# Appendix A. Leading anharmonic correction for a hot diatomic gas

In the classical limit, anharmonicity, centrifugal distortion and vibration–rotation coupling add to the logarithm of the partition function of a diatomic molecule a leading term proportional to the temperature. Its coefficient fixes the corrections to the Gibbs energy, entropy, enthalpy and heat capacity of the gas.

## A.1 Premises and conventions

**(i) The gas.** The gas is ideal. Each molecule is in one nondegenerate electronic state, whose potential $V(r)$ has its minimum at the bond length $r_e$. Energies are counted from that minimum. We write $\beta=1/kT$, with $k$ the Boltzmann constant, and $R$ for the gas constant.

**(ii) The levels.** For vibrational and rotational quantum numbers $v$ and $J$, put $n=v+\tfrac12$ and $y=J(J+1)$. Through second degree in these variables the levels are

$$E=wn+By+E',\qquad E'=E_{00}-wx_e\,n^2-\alpha\,ny-D\,y^2. \tag{A1}$$

Here $w$ is the harmonic vibrational quantum, $wx_e$ the anharmonicity, $B$ the rotational constant at $r_e$, $\alpha$ the vibration–rotation coupling, $D$ the centrifugal distortion constant and $E_{00}$ a constant shift. All six are energies; a constant given as a wavenumber is to be multiplied by $hc$. The ratio $x_e$ is a pure number.

**(iii) Weak coupling.** The numbers $x_ekT/w$, $|\alpha|kT/(Bw)$ and $DkT/B^2$ are small compared with one. For positive $x_e$ or $D$ the polynomial (A1) turns over at large quantum numbers, so the sum over levels needs a cutoff. We count the levels on the rising branch up to an energy $E_c\gg kT$, chosen below the turnover and below dissociation.

**(iv) Classical motion.** The reduced level spacings $u=\beta w$ and $b=\beta B$ are small compared with one.

The internal partition function is

$$q=\sum_{v,J}g_J\,(2{J}+1)\,e^{-\beta E}, \tag{A2}$$

where $g_J$ is the nuclear-spin weight divided by the total nuclear-spin degeneracy. For unlike nuclei $g_J=1$. For identical nuclei it alternates between two values whose sum is one. Its mean is therefore $1/\sigma$, where the symmetry number $\sigma$ is one for unlike nuclei and two for identical nuclei.

The reference system is the rigid rotor and harmonic oscillator with the same $w$ and $B$, that is, (A1) with $E'=0$. Its partition function is $q_0$. The symbol $\delta$ denotes the excess over this reference, so that $\delta\ln q=\ln(q/q_0)$.

## A.2 First order in the couplings

Splitting the Boltzmann factor in (A2) gives $q=q_0\langle e^{-\beta E'}\rangle$, where the brackets denote the thermal average in the reference system. Expansion of the exponential and then of the logarithm yields

$$\delta\ln q=-\beta\langle E'\rangle+\tfrac12\beta^2\left(\langle E'^2\rangle-\langle E'\rangle^2\right)+\dots \tag{A3}$$

By premise (iii) we keep the first term. Each average may be extended over all $v$ and $J$: the added tail is bounded by a polynomial in $\beta E_c$ times $e^{-\beta E_c}$, and so vanishes faster than any power of $kT/E_c$. The series is thus understood as an asymptotic expansion.

The reference energy is a sum of a vibrational and a rotational part. Hence $q_0=q_{\rm v}q_{\rm r}$, the average $\langle ny\rangle$ factorises, and

$$\delta\ln q=\beta\left[wx_e\langle n^2\rangle+\alpha\langle n\rangle\langle y\rangle+D\langle y^2\rangle-E_{00}\right]. \tag{A4}$$

**Vibrational averages.** The vibrational sum is a geometric series,

$$q_{\rm v}=\sum_{v=0}^{\infty}e^{-u(v+1/2)}=\frac{1}{2\sinh(u/2)}.$$

Each derivative with respect to $u$ brings down a factor $-n$, so

$$\langle n\rangle=-\frac{1}{q_{\rm v}}\frac{dq_{\rm v}}{du}=\frac12\coth\frac u2,\qquad \langle n^2\rangle=\frac{1}{q_{\rm v}}\frac{d^2q_{\rm v}}{du^2}=\frac14+\frac{1}{2\sinh^2(u/2)}. \tag{A5}$$

**Rotational averages.** For $b\ll1$ the sum over $J$ becomes an integral, and $g_J$ is replaced by its mean. Since $dy=(2{J}+1)\,dJ$,

$$q_{\rm r}=\frac1\sigma\int_0^\infty e^{-by}\,dy=\frac{1}{\sigma b},\qquad \langle y\rangle=\frac1b,\qquad \langle y^2\rangle=\frac{2}{b^2}. \tag{A6}$$

The symmetry number cancels from the averages. Inserting (A5) and (A6) in (A4) gives the first-order correction for classical rotation and quantised vibration:

$$\delta\ln q=x_eu\left[\frac14+\frac{1}{2\sinh^2(u/2)}\right]+\frac{\alpha}{2B}\coth\frac u2+\frac{2DkT}{B^2}-\beta E_{00}. \tag{A7}$$

## A.3 The classical limit

For small $u$ the averages (A5) have the expansions

$$\langle n\rangle=\frac1u+\frac{u}{12}+O(u^3),\qquad \langle n^2\rangle=\frac{2}{u^2}+\frac1{12}+O(u^2).$$

Equation (A7) then becomes

$$\delta\ln q=\frac{2x_e}{u}+\frac{\alpha}{Bu}+\frac{2DkT}{B^2}+\frac{u}{12}\left(x_e+\frac{\alpha}{B}\right)-\beta E_{00}+O(u^3). \tag{A8}$$

The two parts of the fourth term are $u^2/24$ and $u^2/12$ times the first and second terms, respectively. Section A.5 shows that $E_{00}$ is proportional to $B$ and that the first three terms are proportional to $BkT/w^2$, so $\beta E_{00}$ is also of relative order $u^2$. Dropping these contributions by premise (iv) and putting $u=w/kT$ leaves

$$\boxed{\;\delta\ln q=\gamma\,kT,\qquad \gamma=\frac{2x_e}{w}+\frac{\alpha}{Bw}+\frac{2D}{B^2}\;} \tag{A9}$$

The coefficient $\gamma$ is an inverse energy.

Power counting shows that (A9) is the complete term linear in $T$. In the classical limit both sums are integrals, and the variables $\beta wn$ and $\beta By$ are distributed with unit exponential weights that do not depend on temperature. A term proportional to $n^jy^l$ in the energy therefore enters $\beta E$ with the factor $(kT)^{j+l-1}$. The three terms of second degree are those kept in (A1), and each gives one power of $kT$. Terms of third degree start at $(kT)^2$. So does the second term of (A3), which contains products of two terms of second degree.

## A.4 Thermodynamic functions

For an ideal gas of molecules of mass $M$ at pressure $p$, the molar Gibbs energy is

$$G=-RT\ln\left[\left(\frac{2\pi MkT}{h^2}\right)^{3/2}\frac{kT}{p}\,q\right].$$

The translational factor is the same for the molecule and for its reference, so

$$\delta G=-RT\,\delta\ln q=-R\gamma kT^2. \tag{A10}$$

The relations $S=-(\partial G/\partial T)_p$, $H=G+TS$ and $C_p=(\partial H/\partial T)_p$ now give

$$\delta S=2R\,\delta\ln q,\qquad \delta H=RT\,\delta\ln q,\qquad \delta C_p=2R\,\delta\ln q. \tag{A11}$$

The factor of two in the entropy arises because $\delta G$ is quadratic in $T$. For $\gamma>0$ the enthalpy rises, but $T\delta S$ is twice as large as $\delta H$, and the Gibbs energy falls. None of these corrections depends on pressure.

**Equilibrium with solids.** Consider a solid halide that releases one molecule of gas, $\mathrm{MX_2(s)\rightleftharpoons M(s)+X_2(g)}$, with both solids at unit activity. The equilibrium pressure obeys $\ln(p/p^\circ)=-\Delta_rG^\circ/RT$, where $p^\circ$ is the standard pressure and $\Delta_rG^\circ$ the standard reaction Gibbs energy. Hold fixed the Gibbs energies of the solids and the energy of the potential minimum of $\mathrm{X_2}$. Then $\Delta_rG^\circ$ changes by (A10), and the pressure $p_0$ calculated with the reference gas becomes

$$p=p_0\,e^{\gamma kT}. \tag{A12}$$

**Other conventions.** If molecule and reference are each counted from their own ground level, $\delta\ln q$ gains the term $\beta(E_{00}-wx_e/4)$. This shifts $\delta G$ and $\delta H$ by a constant and leaves $\delta S$ and $\delta C_p$ unchanged. If, in addition, the reference is built on the fundamental $w-2wx_e$ and the ground-level rotational constant $B-\alpha/2$, the logarithm of its classical partition function, which is $e^{u/2}(kT)^2/(\sigma wB)$ when counted from the ground level, changes by $2x_e+\alpha/(2B)-\beta wx_e$ at first order. That amount must then be subtracted from $\delta\ln q$.

## A.5 The same coefficient from the potential

Let $\mu$ be the reduced mass and $\xi=(r-r_e)/r_e$, and expand

$$V=A\xi^2\left(1+a_1\xi+a_2\xi^2+\dots\right),\qquad B=\frac12\,\frac{\hbar^2}{\mu r_e^2},\qquad w^2=4AB. \tag{A13}$$

The last relation follows from the harmonic force constant $2{A}/r_e^2$.

**Configuration integral.** Integration of the classical Boltzmann factor over the relative momenta and the bond directions gives

$$q=\frac{4\pi r_e^3}{\sigma}\left(\frac{2\pi\mu kT}{h^2}\right)^{3/2}\int(1+\xi)^2e^{-\beta V}\,d\xi,$$

where the integral covers the part of the well with $V<E_c$. For a harmonic well with $(1+\xi)^2$ replaced by one, the integral is $\sqrt{2\pi s}$ with $s=\tfrac12kT/A$. The partition function is then $(kT)^2/(\sigma wB)$, the classical limit of $q_0$. Therefore

$$\delta\ln q=\ln\left[\frac{1}{\sqrt{2\pi s}}\int(1+\xi)^2e^{-\beta V}\,d\xi\right]. \tag{A14}$$

We apply Laplace's method, in which $\xi$ counts as order $s^{1/2}$. Through order $s$, the even part of the factor that multiplies the Gaussian $\exp(-\tfrac12\xi^2/s)$ is

$$1+\xi^2-\frac{a_1\xi^4}{s}-\frac12\,\frac{a_2\xi^4}{s}+\frac{a_1^2\xi^6}{8s^2}.$$

Odd terms integrate to zero, and the Gaussian averages of $\xi^2$, $\xi^4$ and $\xi^6$ are $s$, $3s^2$ and $15s^3$. Thus

$$\gamma=\frac{1}{2{A}}\left(1-3a_1+\frac{15}{8}a_1^2-\frac32a_2\right). \tag{A15}$$

This expression contains neither $\hbar$ nor the masses. Isotopic variants that share a potential consequently share $\gamma$.

**Rotational constants.** To compare (A15) with (A9), we find the constants of (A1) to leading order in $B/w$. The radial motion takes place in the effective potential $V+By/(1+\xi)^2$. To first order in $y$, its minimum lies at $\xi=By/A$, where its second derivative is $2[A+3(1+a_1)By]$. The value at the minimum is $By-B^2y^2/A$ through second order. The vibrational quantum is proportional to the square root of the second derivative and so becomes $w[1+\tfrac32(1+a_1)By/A]$. Comparison with (A1) gives

$$D=\frac{4B^3}{w^2},\qquad \alpha=-\frac{6B^2}{w}(1+a_1). \tag{A16}$$

**Anharmonicity.** Write $\xi=(B/w)^{1/2}X$, where $X$ is the sum of the oscillator's raising and lowering operators. The required matrix elements are

$$\langle v|X^4|v\rangle=6n^2+\tfrac32,\qquad \langle v+1|X^3|v\rangle=3(v+1)^{3/2},\qquad \langle v+3|X^3|v\rangle=\sqrt{(v+1)(v+2)(v+3)}.$$

The last two and their transposes give

$$\sum_{v'\ne v}\frac{|\langle v'|X^3|v\rangle|^2}{v-v'}=-\left(30n^2+\tfrac72\right).$$

The quartic term of (A13) in first-order perturbation theory and the cubic term in second order together shift the level by

$$\frac{Ba_2}{4}\left(6n^2+\tfrac32\right)-\frac{Ba_1^2}{16}\left(30n^2+\tfrac72\right).$$

Reading off the coefficient of $n^2$ and the constant,

$$wx_e=B\left(\frac{15}{8}a_1^2-\frac32a_2\right),\qquad E_{00}=B\left(\frac38a_2-\frac{7}{32}a_1^2\right). \tag{A17}$$

In units of $2B/w^2=1/(2{A})$, the three terms of $\gamma$ in (A9) are therefore $\tfrac{15}{8}a_1^2-\tfrac32a_2$, $-3(1+a_1)$ and $4$. Their sum reproduces (A15).

## A.6 Numerical illustration: a model of Br₂ at 1200 K

Take two identical atoms of mass 78.92 amu bound by the Morse potential

$$V=E_d\left(1-e^{-a\xi}\right)^2.$$

The assumed parameters are $w$ = 40 meV, $x_e$ = 0.003 and $r_e$ = 2.3 Å. They are round model values, and all results below belong to this model of Br₂.

Expansion of the potential gives $A=E_da^2$, $a_1=-a$ and $a_2=7a^2/12$. Equations (A13), (A16) and (A17) then yield

$$a^2=\frac{wx_e}{B},\qquad E_d=\frac{w}{4x_e},\qquad \alpha=\frac{6B^2(a-1)}{w},\qquad E_{00}=0.$$

Numerically, $B$ = 0.0100 meV, $a$ = 3.46, $\alpha$ = 3.70 × 10⁻⁵ meV and $D$ = 2.51 × 10⁻⁹ meV. At 1200 K the thermal energy is 103 meV, so that $u$ = 0.387 and $b$ = 9.68 × 10⁻⁵. Equations (A9) to (A11) give the following values.

| Quantity | Value |
|---|---|
| Anharmonicity, $2x_ekT/w$ | 0.0155 |
| Vibration–rotation coupling, $\alpha kT/(Bw)$ | 0.0096 |
| Centrifugal distortion, $2DkT/B^2$ | 0.0052 |
| Sum before rounding, $\delta\ln q$ | 0.0302 |
| $\delta G$ | −302 J/mol |
| $\delta H$ | 302 J/mol |
| $\delta S=\delta C_p$ | 0.503 J/(mol K) |

The two terms that involve rotation supply 49% of the correction. By (A12), the equilibrium pressure of the model gas over a solid halide is 3.1% higher than that of the reference gas.

**Effect of vibrational quantisation.** Equation (A7), which retains the discrete vibrational levels, gives $\delta\ln q$ = 0.0305. This exceeds the classical value by 0.72%.

**Effect of the next order in temperature.** Substitute $z=1-e^{-a\xi}$ in (A14) and put $\theta=kT/(2E_d)=a^2s$. The bracket in (A14) becomes the average, over a Gaussian of variance $\theta$, of

$$f(z)=\frac{\left[1-a^{-1}\ln(1-z)\right]^2}{1-z}.$$

The Taylor coefficients of $z^2$ and $z^4$ in this function are

$$f_2=1+\frac3a+\frac1{a^2},\qquad f_4=1+\frac{25}{6a}+\frac{35}{12a^2}.$$

The average is $1+f_2\theta+3f_4\theta^2+\dots$, and its logarithm is

$$\delta\ln q=f_2\,\theta+\left(3f_4-\tfrac12f_2^2\right)\theta^2+O(\theta^3). \tag{A18}$$

The first term equals $\gamma kT$. With $\theta$ = 0.0155, the second term is 0.00131, or 4.3% of the first, and is larger than the effect of vibrational quantisation.

Numerical integration of (A14), with an assumed cutoff $E_c$ of 20 $kT$, gives $\delta\ln q$ = 0.0317. Differentiating $RT\,\delta\ln q$ with (A14) gives the corresponding entropy, $\delta S=R(\delta\ln q+\beta\bar V-\tfrac12)$, where $\bar V$ is the mean of $V$ weighted with the integrand of (A14). Its value is 0.540 J/(mol K). For this model at 1200 K, the leading correction (A9) thus accounts for 95% of the classical $\delta G$ and 93% of the classical $\delta S$.

The reduction to the leading term (A9) neglects both vibrational quantisation and higher orders in temperature, and the figure shows how much each adds to $\gamma kT$, in percent, as $T$ varies at fixed $w$ = 40 meV, $x_e$ = 0.003 and $r_e$ = 2.3 Å. The excess given by (A7) falls on heating, while that given by (A18) grows in proportion to $T$; the two are equal near 662 K, below which quantisation is the larger effect. The numerical integral (A14), with $E_c$ = 20 $kT$, follows (A18) at low temperature and rises above it as further orders enter.

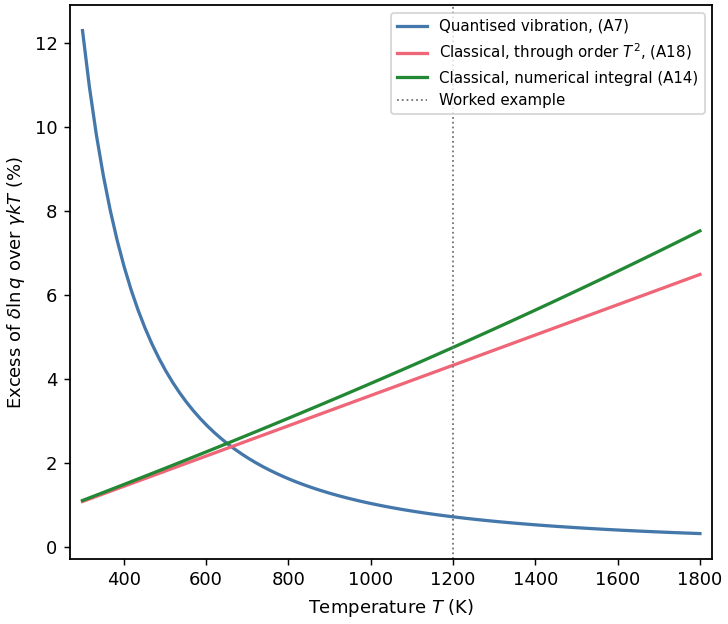

